\section*{Premises and conventions}

The imaginary-time density correlation function $F(\mathbf q,\tau)$ is the two-sided Laplace transform of the dynamic structure factor. I derive its symmetry and three sum rules from four premises.

(i) There are $N$ electrons of mass $m$, together with ions, in a periodic box of volume $\Omega$, and $n=N/\Omega$. The Hamiltonian is nonrelativistic,
\begin{equation}
H=\sum_{j=1}^{N}\frac{\mathbf p_j^2}{2m}+K_{\rm ion}+V ,
\label{eq:H}
\end{equation}
where $K_{\rm ion}$ is the kinetic energy of the ions and $V$ is a real function of the particle positions, independent of momenta and spins. There is no magnetic field.

(ii) $V$ is unchanged when all particles, ions included, are shifted by the same vector. The homogeneous electron gas is the case in which a uniform background replaces the ions.

(iii) Electrons and ions are in canonical equilibrium at one temperature $T$, with $\beta=1/k_BT$. An eigenstate $|a\rangle$ of energy $E_a$ has the probability $P_a=e^{-\beta E_a}/Z$, and $\langle\cdots\rangle$ is the average with these weights. The partition function $Z$ and the mean kinetic energy are finite.

(iv) The wave vector $\mathbf q$ is a nonzero wave vector of the box.

I write the Fourier component of the electron density and the recoil energy as
\begin{equation}
\rho_{\mathbf q}=\sum_{j=1}^N e^{-i\mathbf q\cdot\mathbf r_j},\qquad
E_{\rm r}=\frac{\hbar^2q^2}{2m}.
\end{equation}
The adjoint $\rho_{\mathbf q}^\dagger=\rho_{-\mathbf q}$ adds the momentum $\hbar\mathbf q$ to the system. I count the energy transfer $E=\hbar\omega$ as positive when the system takes up energy, and define the dynamic structure factor per electron and per unit energy:
\begin{equation}
S(\mathbf q,E)=\frac1N\sum_{a,b}P_a\,M_{ab}\,\delta(E-E_b+E_a),\qquad
M_{ab}=\bigl|\langle b|\rho_{\mathbf q}^\dagger|a\rangle\bigr|^2 .
\label{eq:S}
\end{equation}
Terms with $E_a=E_b$ are included; they form the elastic line. The function to be studied is
\begin{equation}
F(\mathbf q,\tau)=\int_{-\infty}^{\infty}S(\mathbf q,E)\,e^{-\tau E}\,dE .
\label{eq:F}
\end{equation}
In my convention $\tau$ is an inverse energy, like $\beta$, and the imaginary time itself is $\hbar\tau$.

\section*{Two consequences of the premises}

The Hamiltonian \eqref{eq:H} is real in the representation of positions and spin projections. Complex conjugation preserves both the periodic boundary conditions and the exchange symmetry, so I can choose all eigenfunctions $\psi_a$ real. Since $\rho_{\mathbf q}^\dagger$ acts by multiplication, its matrix element is the integral of $\psi_b\,\rho_{\mathbf q}^\dagger\,\psi_a$, summed over spins, and this does not change when $a$ and $b$ are exchanged. Hence
\begin{equation}
M_{ab}=M_{ba}=\bigl|\langle b|\rho_{\mathbf q}|a\rangle\bigr|^2 .
\label{eq:M}
\end{equation}
The last form shows that $S(-\mathbf q,E)=S(\mathbf q,E)$. This is time-reversal invariance, and I have needed neither isotropy nor a centre of inversion to obtain it.

For any operator $B$ I write $B(\tau)=e^{\tau H}Be^{-\tau H}$. A common shift of all particles by $\mathbf s$ commutes with $H$, by (ii), and multiplies $\rho_{\mathbf q}$ by $e^{-i\mathbf q\cdot\mathbf s}$. A thermal average is unchanged by the shift, so an average that acquires the factor $e^{-i\mathbf q\cdot\mathbf s}$ or $e^{-2i\mathbf q\cdot\mathbf s}$ for arbitrary $\mathbf s$ must vanish. With (iv) this gives
\begin{equation}
\langle\rho_{\mathbf q}\rangle=0,\qquad
\langle\rho_{\mathbf q}(\tau)\,\rho_{\mathbf q}\rangle=0 .
\label{eq:zero}
\end{equation}

\section*{Operator form and the value at $\tau=0$}

I insert \eqref{eq:S} into \eqref{eq:F} and integrate over the delta functions:
\begin{equation}
F(\mathbf q,\tau)=\frac{1}{NZ}\sum_{a,b}e^{-(\beta-\tau)E_a}\,e^{-\tau E_b}\,M_{ab}.
\label{eq:lehmann}
\end{equation}
Because $\langle a|\rho_{\mathbf q}(\tau)|b\rangle=e^{\tau(E_a-E_b)}\langle a|\rho_{\mathbf q}|b\rangle$, the sum over $b$ is a resolution of the identity. Using either form of $M_{ab}$ in \eqref{eq:M}, I get
\begin{equation}
F(\mathbf q,\tau)=\frac1N\langle\rho_{\mathbf q}(\tau)\,\rho_{\mathbf q}^\dagger\rangle
=\frac1N\langle\rho_{\mathbf q}^\dagger(\tau)\,\rho_{\mathbf q}\rangle .
\label{eq:op}
\end{equation}
Thus $F$ is the density autocorrelation function with the real time $t$ replaced by $-i\hbar\tau$.

At $\tau=0$ the two operators are taken at equal times, and their product defines the static structure factor $S(\mathbf q)$. This is the first sum rule:
\begin{equation}
F(\mathbf q,0)=\int_{-\infty}^{\infty}S(\mathbf q,E)\,dE
=\frac1N\langle\rho_{\mathbf q}\rho_{\mathbf q}^\dagger\rangle\equiv S(\mathbf q).
\label{eq:rule0}
\end{equation}
It is finite, since $|\rho_{\mathbf q}|\le N$ implies $S(\mathbf q)\le N$.

The factor $e^{-\tau E}$ grows without bound towards negative $E$, so I have to show that \eqref{eq:F} converges. For $0\le\tau\le\beta$ the weighted inequality of arithmetic and geometric means gives
\begin{equation}
\frac{e^{-(\beta-\tau)E_a-\tau E_b}}{Z}=P_a^{\,1-\tau/\beta}P_b^{\,\tau/\beta}
\le\Bigl(1-\frac\tau\beta\Bigr)P_a+\frac\tau\beta\,P_b .
\end{equation}
I multiply by $M_{ab}/N$ and sum. By \eqref{eq:M} the sums weighted with $P_a$ and with $P_b$ are both $S(\mathbf q)$, and therefore
\begin{equation}
0<F(\mathbf q,\tau)\le S(\mathbf q),\qquad 0\le\tau\le\beta .
\label{eq:bound}
\end{equation}
The series \eqref{eq:lehmann} converges and has no negative terms, so I may reorder it. Being a Laplace transform, $F$ may also be differentiated under the integral inside its interval of convergence.

\section*{Symmetry about $\beta/2$}

Replacing $\tau$ by $\beta-\tau$ in \eqref{eq:lehmann} exchanges the coefficients of $E_a$ and $E_b$ in the exponent. Renaming $a\leftrightarrow b$ restores the exponent and turns $M_{ab}$ into $M_{ba}$, which is the same number by \eqref{eq:M}. Hence
\begin{equation}
F(\mathbf q,\tau)=F(\mathbf q,\beta-\tau).
\label{eq:sym}
\end{equation}
The same renaming in \eqref{eq:S}, with $P_b=P_a\,e^{-\beta(E_b-E_a)}$, gives the symmetry in the energy domain, which is detailed balance:
\begin{equation}
S(\mathbf q,-E)=e^{-\beta E}\,S(\mathbf q,E).
\label{eq:db}
\end{equation}
With it I fold the negative energies onto the positive ones. If $W$ is the weight of the elastic term $W\delta(E)$ in $S(\mathbf q,E)$, then
\begin{equation}
F(\mathbf q,\tau)=W+\int_{0^+}^{\infty}S(\mathbf q,E)\left[e^{-\tau E}+e^{-(\beta-\tau)E}\right]dE .
\label{eq:fold}
\end{equation}
Each excitation, together with its inverse process, contributes a term that is symmetric by itself. The symmetry therefore holds whatever the energies and weights of the excitations are.

\section*{The slope at $\tau=0$}

Differentiating \eqref{eq:fold} gives $-\partial_\tau F$ as the integral of $E\,S(\mathbf q,E)\,[e^{-\tau E}-e^{-(\beta-\tau)E}]$ over $E>0$. For $\tau<\beta/2$ this integrand is non-negative and increases as $\tau$ decreases, so the monotone convergence theorem lets me take $\tau\to0^+$ under the integral. Unfolding the result with \eqref{eq:db}, I find the first moment of the spectrum:
\begin{equation}
-\partial_\tau F\big|_{0^+}=\int_{-\infty}^{\infty}E\,S(\mathbf q,E)\,dE
=\frac1N\sum_{a,b}P_a\,(E_b-E_a)\,M_{ab}.
\label{eq:mom}
\end{equation}
To evaluate the sum without knowing the eigenstates, I expand the double commutator
\begin{equation}
[\rho_{\mathbf q},[H,\rho_{\mathbf q}^\dagger]]
=\rho_{\mathbf q}H\rho_{\mathbf q}^\dagger-\rho_{\mathbf q}\rho_{\mathbf q}^\dagger H
-H\rho_{\mathbf q}^\dagger\rho_{\mathbf q}+\rho_{\mathbf q}^\dagger H\rho_{\mathbf q}.
\end{equation}
In the state $|a\rangle$ the first two terms give $\sum_b(E_b-E_a)M_{ab}$ and the last two give $\sum_b(E_b-E_a)M_{ba}$. These are equal by \eqref{eq:M}, so
\begin{equation}
-\partial_\tau F\big|_{0^+}=\frac{1}{2N}\bigl\langle[\rho_{\mathbf q},[H,\rho_{\mathbf q}^\dagger]]\bigr\rangle .
\label{eq:dc}
\end{equation}

Now I compute the commutators directly. By (i), both $V$ and $K_{\rm ion}$ commute with any function of the electron positions, which leaves the kinetic energy of the electrons. From $\mathbf p_j\,e^{i\mathbf q\cdot\mathbf r_j}=e^{i\mathbf q\cdot\mathbf r_j}(\mathbf p_j+\hbar\mathbf q)$ it follows that
\begin{equation}
[H,\rho_{\mathbf q}^\dagger]=\sum_j e^{i\mathbf q\cdot\mathbf r_j}
\left(\frac{\hbar\,\mathbf q\cdot\mathbf p_j}{m}+E_{\rm r}\right).
\end{equation}
In the outer commutator the term with $E_{\rm r}$ drops out, and so do terms that belong to different electrons. For the remaining terms I use $[e^{-i\mathbf q\cdot\mathbf r_j},\mathbf p_j]=\hbar\mathbf q\,e^{-i\mathbf q\cdot\mathbf r_j}$. The two exponentials cancel, and each electron contributes the same constant:
\begin{equation}
[\rho_{\mathbf q},[H,\rho_{\mathbf q}^\dagger]]=N\,\frac{\hbar^2q^2}{m}=2NE_{\rm r}.
\end{equation}
Inserting this in \eqref{eq:dc} gives the second sum rule, the $f$-sum rule in imaginary time:
\begin{equation}
-\partial_\tau F\big|_{\tau=0^+}=\frac{\hbar^2q^2}{2m}.
\label{eq:rule1}
\end{equation}
By \eqref{eq:sym} the slope at $\tau=\beta^-$ is $+E_{\rm r}$. Neither slope depends on the interaction, the density or the temperature.

\section*{The area and the static response}

I let each electron feel a weak external potential energy $2\lambda\cos(\mathbf q\cdot\mathbf r)$, which adds $\lambda B$ to $H$, with $B=\rho_{\mathbf q}+\rho_{\mathbf q}^\dagger$. I define the static response $\chi(\mathbf q,0)$ through the change of the equilibrium density at fixed $T$, $N$ and $\Omega$, to first order in $\lambda$:
\begin{equation}
\delta n(\mathbf r)=\chi(\mathbf q,0)\,2\lambda\cos(\mathbf q\cdot\mathbf r),\qquad
\chi(\mathbf q,0)=\frac{\delta\langle\rho_{\mathbf q}\rangle}{\lambda\,\Omega}.
\end{equation}
So $\chi$ is the isothermal response to the external potential, with the ions free to rearrange.

Since $B$ does not commute with $H$, I expand the statistical operator by means of $U(\tau)=e^{\tau H}e^{-\tau(H+\lambda B)}$. Differentiation gives $\partial_\tau U=-\lambda B(\tau)U$ with $U(0)=1$, and one iteration of this equation gives
\begin{equation}
e^{-\beta(H+\lambda B)}=e^{-\beta H}\left[1-\lambda\int_0^\beta B(\tau)\,d\tau+O(\lambda^2)\right].
\end{equation}
The first-order change of $Z$ is $-\lambda\beta Z\langle B\rangle$, which vanishes by \eqref{eq:zero}. Multiplying by $\rho_{\mathbf q}/Z$ and taking the trace, I obtain
\begin{equation}
\delta\langle\rho_{\mathbf q}\rangle=-\lambda\int_0^\beta
\left[\langle\rho_{\mathbf q}(\tau)\rho_{\mathbf q}\rangle+\langle\rho_{\mathbf q}^\dagger(\tau)\rho_{\mathbf q}\rangle\right]d\tau .
\end{equation}
The first term is zero by \eqref{eq:zero}, and the second is $NF$ by \eqref{eq:op}. Division by $\lambda\Omega$ gives the third sum rule:
\begin{equation}
\chi(\mathbf q,0)=-n\int_0^\beta F(\mathbf q,\tau)\,d\tau .
\label{eq:rule2}
\end{equation}
The response is negative, so the density falls where the potential energy is raised. By \eqref{eq:fold}, the elastic line contributes $-n\beta W$ to it.

\section*{Convexity and the minimum}

Two derivatives of \eqref{eq:F} give
\begin{equation}
\partial_\tau^2F=\int_{-\infty}^{\infty}E^2\,S(\mathbf q,E)\,e^{-\tau E}\,dE>0 .
\end{equation}
The inequality is strict because the first moment $E_{\rm r}$ is positive, so that $S(\mathbf q,E)$ has weight away from $E=0$. Thus $F$ is strictly convex throughout its interval of convergence and has at most one stationary point there. Differentiating \eqref{eq:sym} shows that the slope vanishes at $\beta/2$. The minimum is therefore unique, and its position $\tau_{\min}$ fixes the temperature:
\begin{equation}
\tau_{\min}=\frac\beta2,\qquad k_BT=\frac{1}{2\tau_{\min}}.
\label{eq:T}
\end{equation}

A convex function lies above its tangents, so \eqref{eq:rule0} and \eqref{eq:rule1} give $F\ge S(\mathbf q)-E_{\rm r}\tau$. I integrate this from $0$ to $\beta/2$ and double the result, as \eqref{eq:sym} allows. Together with \eqref{eq:bound} and \eqref{eq:rule2}, this brackets the response:
\begin{equation}
S(\mathbf q)-\frac{\beta E_{\rm r}}{4}\le-\frac{\chi(\mathbf q,0)}{n\beta}\le S(\mathbf q).
\label{eq:bracket}
\end{equation}

\section*{The Boltzmann ideal gas}

For a case in closed form I set $V=0$, use Boltzmann statistics, and take the box to be so large that momenta are continuous. The particles are then independent. Terms of \eqref{eq:op} that involve two different particles factorise into averages of $e^{\pm i\mathbf q\cdot\mathbf r}$, which vanish, and the $N$ remaining terms are equal.

The operator $e^{i\mathbf q\cdot\mathbf r}$ takes the momentum $\mathbf p$ to $\mathbf p+\hbar\mathbf q$ and so transfers the energy $E=E_{\rm r}+\hbar qp_\parallel/m$, where $p_\parallel$ is the component along $\mathbf q$. In the Maxwell distribution $p_\parallel$ is Gaussian with mean zero and variance $m/\beta$. Hence $E$ is Gaussian with mean $E_{\rm r}$ and variance $\hbar^2q^2/(m\beta)=2E_{\rm r}/\beta$:
\begin{equation}
S_{\rm B}(q,E)=\sqrt{\frac{\beta}{4\pi E_{\rm r}}}\,
\exp\left[-\frac{\beta(E-E_{\rm r})^2}{4E_{\rm r}}\right].
\end{equation}
For a normalised Gaussian of mean $E_0$ and variance $\sigma^2$, completing the square gives
\begin{equation}
\int_{-\infty}^{\infty}\frac{e^{-(E-E_0)^2/2\sigma^2}}{\sqrt{2\pi}\,\sigma}\,e^{-\tau E}\,dE
=e^{-\tau E_0+\sigma^2\tau^2/2}.
\label{eq:gauss}
\end{equation}
With the mean and variance just found, the exponent is $-\tau E_{\rm r}+\tau^2E_{\rm r}/\beta$, that is,
\begin{equation}
F_{\rm B}(q,\tau)=\exp\left[-\frac{\hbar^2q^2}{2m}\,\frac{\tau(\beta-\tau)}{\beta}\right].
\end{equation}
This function is symmetric about $\beta/2$, starts at $S(q)=1$, and has the initial slope $-E_{\rm r}$. For its area I put $x=\tau/\beta$, expand the exponential, and use the beta integral $\int_0^1x^k(1-x)^k\,dx=(k!)^2/(2k+1)!$. Then \eqref{eq:rule2} becomes
\begin{equation}
\chi_{\rm B}(q,0)=-n\beta\sum_{k=0}^\infty\frac{k!\,(-\beta E_{\rm r})^k}{(2k+1)!}
=-n\beta\;{}_1F_1\!\left(1;\tfrac32;-\tfrac14\beta E_{\rm r}\right),
\end{equation}
where ${}_1F_1$ is the confluent hypergeometric function. It tends to $-n\beta$ as $q\to0$, in agreement with \eqref{eq:bracket}.

\section*{From a scattering spectrum to the temperature}

To connect $F$ with X-ray scattering I add one premise.

(v) The recorded signal, as a function of the energy $E$ lost by the photon, belongs to a single $\mathbf q$ and has the form
\begin{equation}
I(E)=A\int_{-\infty}^{\infty}S(\mathbf q,E')\,R(E-E')\,dE' .
\label{eq:I}
\end{equation}
Here $A$ is an unknown positive constant. The combined profile $R\ge0$ of source and spectrometer is known and normalised to one, and its Laplace transform is finite for $0\le\tau\le\beta$.

I denote the two-sided transforms of $I$ and $R$ by $L_I$ and $L_R$. Writing $e^{-\tau E}=e^{-\tau E'}e^{-\tau(E-E')}$ and exchanging the integrations, which is allowed for a non-negative integrand, I get $L_I=AFL_R$. The instrument profile is therefore removed by a division:
\begin{equation}
G(\tau)\equiv\frac{L_I(\tau)}{L_R(\tau)}=A\,F(\mathbf q,\tau).
\label{eq:G}
\end{equation}
A constant factor does not move a minimum, so \eqref{eq:T} applied to $G$ gives the temperature. The slope rule \eqref{eq:rule1} then fixes the constant, and the other two rules give the static quantities:
\begin{equation}
A=-\frac{G'(0)}{E_{\rm r}},\qquad S(\mathbf q)=\frac{G(0)}{A},\qquad
\chi(\mathbf q,0)=-\frac nA\int_0^{2\tau_{\min}}G(\tau)\,d\tau .
\label{eq:read}
\end{equation}
Under premises (i) to (v), these results require no model of $V$ or of the shape of the spectrum. The transforms extend over the whole spectrum of all $N$ electrons, on both sides of $E=0$.

I can also find the sign of the error made by omitting the division. If $R$ is even and has nonzero width, $L_R=\int R(E)\cosh(\tau E)\,dE$ has zero slope at $\tau=0$ and positive slope for $\tau>0$. The convex function $L_I=AFL_R$ then falls at $\tau=0$ and is already rising at $\beta/2$. Its minimum lies below $\beta/2$, and reading \eqref{eq:T} from it overestimates the temperature.

\section*{Numerical illustration: a model of heated aluminium}

I represent heated aluminium by a model simple metal, generate its spectrum, and then analyse that spectrum as if I did not know the temperature. All sample parameters are assumed, so the results are those of the model. I assume a conduction-electron density $n=180$~nm$^{-3}$, a temperature $k_BT=5$~eV and an elastic weight $W=0.5$, and I count the conduction electrons as the $N$ scatterers. The scattering wave number is $q=8$~nm$^{-1}$, which gives $E_{\rm r}=2.44$~eV.

The model spectrum consists of the elastic line and two sharp plasmon lines, which I place at the plasma energy $E_{\rm p}=\hbar\sqrt{ne_0^2/\varepsilon_0m}=15.75$~eV, with $e_0$ the elementary charge and $\varepsilon_0$ the vacuum permittivity:
\begin{equation}
S(q,E)=W\delta(E)+w_+\delta(E-E_{\rm p})+w_-\delta(E+E_{\rm p}).
\end{equation}
Detailed balance \eqref{eq:db} requires $w_-=w_+e^{-\beta E_{\rm p}}$, and the first moment requires $(w_+-w_-)E_{\rm p}=E_{\rm r}$. Hence
\begin{equation}
w_+=\frac{E_{\rm r}}{E_{\rm p}\,(1-e^{-\beta E_{\rm p}})}=0.162,\qquad w_-=0.00692.
\end{equation}
The transform of the model spectrum is
\begin{equation}
F(q,\tau)=W+w_+e^{-\tau E_{\rm p}}+w_-e^{\tau E_{\rm p}}.
\label{eq:Fmodel}
\end{equation}
Each plasmon term has the area $E_{\rm r}/E_{\rm p}^2$ between $0$ and $\beta$, so \eqref{eq:rule2} gives
\begin{equation}
\chi(q,0)=-n\beta W-\frac{2nE_{\rm r}}{E_{\rm p}^2}=-n\beta W-\frac{\varepsilon_0q^2}{e_0^2}.
\label{eq:chimodel}
\end{equation}

For the instrument I assume a centred Gaussian $R$ with standard deviation $\sigma=6$~eV and a scale $A=500$ counts. By \eqref{eq:I} the signal is a sum of three overlapping Gaussians. At $E=-E_{\rm p}$ the energy-gain line supplies 30 percent of the signal, less than the wing of the elastic line does. Equating the raw ratio $I(E_{\rm p})/I(-E_{\rm p})$ to $e^{\beta E_{\rm p}}$ gives $k_BT=7.68$~eV, which is above the temperature I put in.

The analysis uses $I(E)$, $\sigma$ and $q$, with $n$ entering at the last step for $\chi$. By \eqref{eq:gauss}, $L_R=e^{\sigma^2\tau^2/2}$, and the condition $G'(\tau)=0$ becomes
\begin{equation}
\int(E+\sigma^2\tau)\,e^{-\tau E}\,I(E)\,dE=0 .
\end{equation}
I evaluate this and all other integrals of $I$ numerically over $|E|\le80$~eV. The root is $\tau_{\min}=0.1000$~eV$^{-1}$, so that
\begin{equation}
k_BT=\frac{1}{2\tau_{\min}}=5\ \mathrm{eV},
\end{equation}
which is the assumed temperature. The undivided transform $L_I$ has its minimum at $0.0466$~eV$^{-1}$ and would give $10.7$~eV, an overestimate as derived above.

For this centred profile $-G'(0)=\int E\,I(E)\,dE$, and \eqref{eq:read} returns $A=500.0$ counts and $S(q)=0.6686$. With the recovered $A$ and $\beta=2\tau_{\min}$, the transforms are:
\begin{center}
\begin{tabular}{cccc}
\hline
$\tau/\beta$ & $L_I/A$ & $L_R$ & $F=G/A$\\
\hline
$0$ & 0.6686 & $1$ & 0.6686\\
$1/4$ & 0.6159 & 1.0460 & 0.5888\\
$1/2$ & 0.6787 & 1.1972 & 0.5669\\
$3/4$ & 0.8828 & 1.4993 & 0.5888\\
$1$ & 1.3736 & 2.0544 & 0.6686\\
\hline
\end{tabular}
\end{center}
The last column is symmetric about $\tau=\beta/2$ and reproduces \eqref{eq:Fmodel}. Simpson's rule on its five entries gives $\chi(q,0)=-21.54$~eV$^{-1}$\,nm$^{-3}$, against $-21.54$~eV$^{-1}$\,nm$^{-3}$ from the closed form \eqref{eq:chimodel}. The recovered ratio $-\chi/(n\beta)=0.598$ lies between the bounds $0.547$ and $0.669$ that \eqref{eq:bracket} sets.

The plot below shows the undivided transform $L_I/A$ and the model function \eqref{eq:Fmodel} for $k_BT=5$~eV, $q=8$~nm$^{-1}$ and $\sigma=6$~eV, together with the five recovered values $G/A$ of the table. The instrument profile lifts $L_I/A$ above $F$ by a factor that grows with $\tau$ and moves the minimum down to $\tau/\beta=0.233$. After the division by $L_R$ the values fall on the symmetric curve, whose minimum at $\beta/2$ gives the assumed temperature.

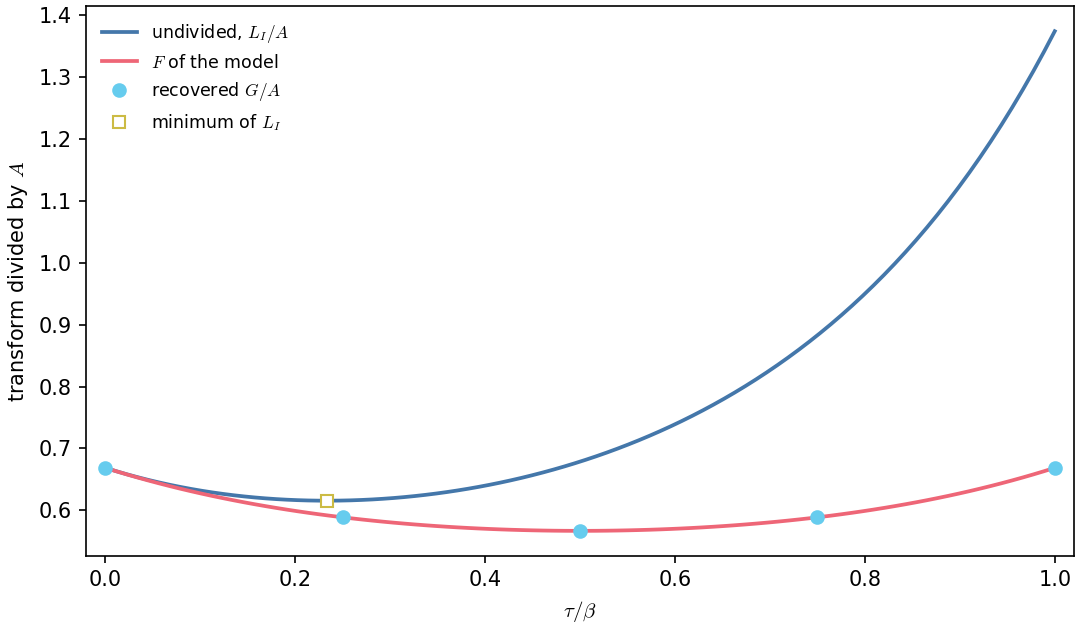

